# Ignition and extinction of an antiferromagnetic spin-torque rotator: limits and scaling

## Model and groups

A uniform Néel vector turns in a plane by the angle $\phi$, without thermal noise:
$$\frac{\ddot\phi}{\omega_{ex}}+\alpha\dot\phi+\frac{\omega_e}{2}\sin2\phi=\tau .$$
Exchange $\omega_{ex}$, anisotropy $\omega_e$ and torque $\tau\ge0$ are angular rates; $\alpha>0$ is the damping.

Dimensional analysis leaves three groups: $\tau/\omega_e$, $\omega_{ex}/\omega_e$, $\alpha$. With $\theta=2\phi$, $s=\omega_0t$ and $\omega_0=\sqrt{\omega_e\omega_{ex}}$, two remain:
$$\theta''+\beta\theta'+\sin\theta=i,\qquad \beta=\alpha\sqrt{\omega_{ex}/\omega_e},\qquad i=2\tau/\omega_e .$$
Primes on $\theta$ mean $d/ds$. With $v=\theta'$ as a function of $\theta$,
$$v\,\frac{dv}{d\theta}=i-\sin\theta-\beta v. \tag{1}$$

## Ignition: any damping

Rest requires $\sin\theta=i$. On the branch $\cos\theta>0$, small deviations obey $\lambda^2+\beta\lambda+\cos\theta=0$, so they decay. A slowly rising drive follows this branch:

- $i\ll1$: $\theta=i+i^3/6+\dots$
- $1-i=\delta\ll1$: $\theta=\pi/2-\sqrt{2\delta}\,(1+\delta/12+\dots)$

The branch ends at $i=1$, and no equilibrium exists above it. Hence
$$\tau_{ig}=\omega_e/2,$$
independent of $\alpha$ and $\omega_{ex}$.

## Extinction: small $\beta$

**Leading order.** For $\beta,i\to0$, $E=v^2/2-\cos\theta$ is nearly constant over a turn. Its change per turn is $2\pi i-\beta\oint v\,d\theta$. Since $\partial v/\partial E=1/v>0$, the loss grows with $E$, and the balanced rotation is stable. Lowering $i$ lowers $E$ until the separatrix $E=1$, where $v=2\cos(\theta/2)$ and $\oint v\,d\theta=8$. Thus $i_r=4\beta/\pi$, or
$$\tau_{ext}=\frac{2\alpha}{\pi}\sqrt{\omega_e\omega_{ex}} .$$

**Correction.** At extinction the orbit joins two successive saddles. Set $\theta=\psi-\arcsin i$, which puts them at $\psi=\pm\pi$:
$$v\frac{dv}{d\psi}=i(1+\cos\psi)-\sqrt{1-i^2}\,\sin\psi-\beta v .$$
Reversing both $s$ and $\theta$ maps $(\beta,i)$ to $(-\beta,-i)$ and keeps $v$, so $i_r$ is odd in $\beta$. Write $v=v_0+\beta v_1+\beta^2v_2+\dots$ and $i_r=i_1\beta-c\beta^3+\dots$, with $v_0=2\cos(\psi/2)$ and $i_1=4/\pi$. Then
$$(v_0v_1)'=i_1(1+\cos\psi)-v_0,\qquad \left(v_0v_2+\tfrac12v_1^2\right)'=\tfrac12i_1^2\sin\psi-v_1,$$
where primes now mean $d/d\psi$. The first equation gives an odd $v_1$. With $y=(\pi-\psi)/2$ and $0<y\le\pi/2$,
$$v_1=2\tan\frac y2-\frac4\pi\left(\frac{y}{\sin y}-\cos y\right).$$
The second gives
$$v_2=-\frac{1}{2\sin y}\left[i_1^2\sin^2y+\tfrac12v_1^2-2\int_0^yv_1\,dy'\right].$$
Integrating the equation of motion from saddle to saddle gives $2\pi i_r=\beta\int v\,d\psi$, so $-c=\frac1{2\pi}\int v_2\,d\psi$. Exchanging the order of the double integral yields
$$c=\frac1\pi\left[\frac{16}{\pi^2}+\frac12\int_0^{\pi/2}\frac{v_1^2}{\sin y}dy-2\int_0^{\pi/2}v_1\ln\cot\frac y2\,dy\right].$$
Numerically $c=$ 0.315. The correction lowers the extinction drive:
$$i_r=\frac{4\beta}{\pi}-c\beta^3+O(\beta^5).$$

## Extinction: large $\beta$

**Claim.** For $\beta\ge\sqrt2$ no rotation persists at $i\le1$; extinction and ignition coincide.

Put $\theta=\pi/2-2z$, so $z$ falls from $\pi$ to 0 in one turn. Compare $v$ with the curve $w=2\sin z$, whose slope is $dw/d\theta=-\cos z$. On the curve, (1) gives
$$\frac{dv}{d\theta}\le\sin z-\beta\le-\cos z,$$
because $\sin z+\cos z\le\sqrt2$. There are two cases:

- An orbit that gets below $w$ stays below it and cannot pass $z=0$, where $w=0$.
- An orbit that stays above $w$ has $\oint v\,d\theta\ge8$. Its $v^2/2$ changes per turn by at most $2\pi-8\sqrt2<0$, which cannot continue indefinitely.

**Rotation above threshold.** At fixed $i>1$ and $\beta\to\infty$, put $f=i-\sin\theta$, with primes meaning $d/d\theta$. Iterating (1) gives
$$v=\frac f\beta-\frac{ff'}{\beta^3}+\frac{(f^2f')'}{\beta^5}+\dots$$
Integrating $1/v$ over $2\pi$ gives the scaled time per turn of $\theta$:
$$S=2\pi\left[\frac{\beta}{\sqrt{i^2-1}}-\frac{i-\sqrt{i^2-1}}{\beta^3}+\dots\right].$$
The $1/\beta$ term vanishes because it is the integral of $f'/f$ over a period.

## Fast rotation

Let $\theta=x+\eta(x)$ with $x=\Omega s$ and a small ripple $\eta$. To first order,
$$\eta=\frac{\Omega\sin x+\beta\cos x}{\Omega(\Omega^2+\beta^2)} .$$
Averaging $\beta\Omega=i-\langle\sin\theta\rangle$ gives, with $\Omega_0=i/\beta$,
$$\Omega\simeq\Omega_0-\frac{1}{2\Omega_0(\Omega_0^2+\beta^2)} .$$
The premise is a ripple amplitude $1/(\Omega\sqrt{\Omega^2+\beta^2})\ll1$. The leading term is $\dot\phi=\tau/\alpha$, free of both $\omega_e$ and $\omega_{ex}$.

## Crossovers

The small-damping line $i_r=4\beta/\pi$ meets $i=1$ at $\beta=\pi/4$. This defines the crossover scale
$$\omega_e^\times=\frac{16}{\pi^2}\alpha^2\omega_{ex}.$$
For $\omega_e\gg\omega_e^\times$, ignition scales as $\omega_e$ and extinction as $\sqrt{\omega_e}$. For $\omega_e\le\alpha^2\omega_{ex}/2$, the claim above makes both equal to $\omega_e/2$.

## Thickness scaling

Take an insulating film of thickness $d$ with interfacial torque and partly interfacial damping. Bulk rates stay fixed:
$$\tau=\kappa_1\frac{d_1}{d}j,\qquad \alpha=\alpha_b\left(1+\frac{d_c}{d}\right).$$
Here $j$ is the current density in the adjacent metal, $\kappa_1$ the torque rate per current density at thickness $d_1$, $\alpha_b$ the bulk damping, and $d_c$ the thickness at which bulk and interface damp equally. Then
$$j_{ig}=\frac{\omega_e}{2\kappa_1}\frac d{d_1},\qquad j_{ext}\simeq\frac{2\alpha_b\omega_0}{\pi\kappa_1}\frac{d+d_c}{d_1}\quad(\beta\ll1).$$

With $\beta_b=\alpha_b\sqrt{\omega_{ex}/\omega_e}<\sqrt2$, the regimes are:

| Thickness | $j_{ext}$ scales as |
|---|---|
| $d\gg d_c$, $\beta_b\ll1$ | $d\,(1+d_c/d)$ |
| $\beta_bd_c\ll d\ll d_c$ | constant $\times(1+d/d_c)$ |
| $d\le\beta_bd_c/(\sqrt2-\beta_b)$ | $d$, equal to $j_{ig}$ |

## Numbers: torque per volume halved

The model film is thickened from 5 nm to 10 nm. Assumed parameters:

- $\omega_{ex}=$ 10¹⁴ s$^{-1}$ and $\omega_e=$ 10¹⁰ s$^{-1}$
- $\kappa_1=$ 4 × 10⁻³ m$^2$ A$^{-1}$ s$^{-1}$
- bulk damping 0.001, and interfacial damping 0.0015 at $d_1$

These give $d_c=$ 7.50 nm. The last row of the table takes a running film at the fixed current density 1.8 × 10¹² A m$^{-2}$.

| Quantity | Thin film | Thick film |
|---|---|---|
| $\alpha$ | 0.00250 | 0.00175 |
| $\beta$ | 0.250 | 0.175 |
| $j_{ig}$ (A m$^{-2}$) | 1.25 × 10¹² | 2.50 × 10¹² |
| $j_{ext}$, leading (A m$^{-2}$) | 3.98 × 10¹¹ | 5.57 × 10¹¹ |
| $j_{ext}$, with cubic term (A m$^{-2}$) | 3.92 × 10¹¹ | 5.53 × 10¹¹ |
| turns of $\phi$ per second (s$^{-1}$) | 4.58 × 10¹¹ | 3.27 × 10¹¹ |

Ignition current doubles. Extinction current rises at leading order by the factor 1.40, because the interfacial damping is diluted with the torque. With purely bulk damping, $d_c=0$, both currents would double.

At the fixed current the thin film ignites from rest under a slow ramp. The thick film does not: its drive is $i=$ 0.720. Once rotating, it continues, since this drive exceeds its extinction value $i_r=$ 0.221. Under a slow ramp from rest, it starts once the current density passes 2.50 × 10¹² A m$^{-2}$; the current density can then be lowered to the tabulated extinction value.

The gap between ignition and extinction widens as the film thickens, because $j_{ig}$ rises more steeply with $d$ than $j_{ext}$. The fixed current density of 1.8 × 10¹² A m$^{-2}$ crosses the ignition line at $d=$ 7.20 nm, between the two films, and lies above the extinction curve over the whole range shown. The curves, with the cubic term included in $j_{ext}$, hold $\omega_{ex}=$ 10¹⁴ s$^{-1}$, $\omega_e=$ 10¹⁰ s$^{-1}$, $\kappa_1=$ 4 × 10⁻³ m$^2$ A$^{-1}$ s$^{-1}$ at $d_1=$ 5 nm, $\alpha_b=$ 0.001 and $d_c=$ 7.50 nm fixed.

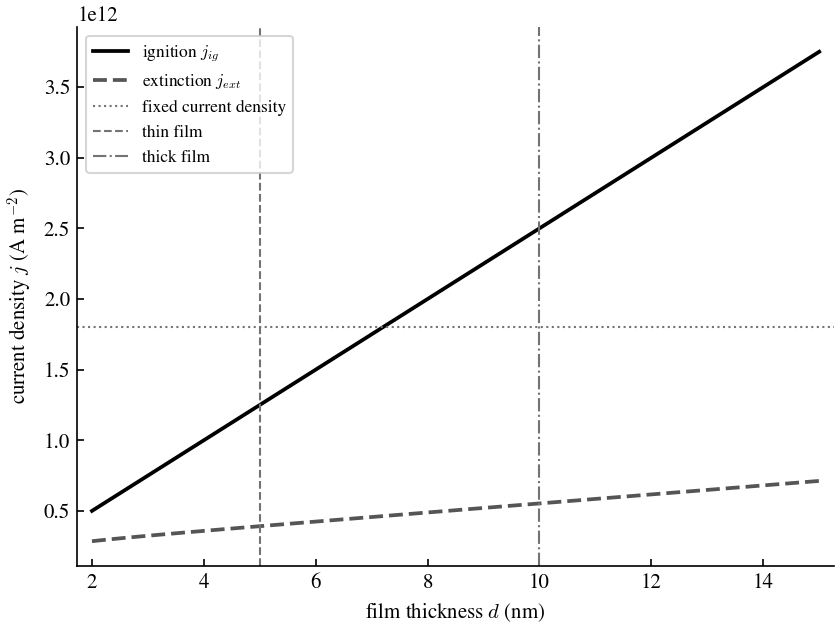

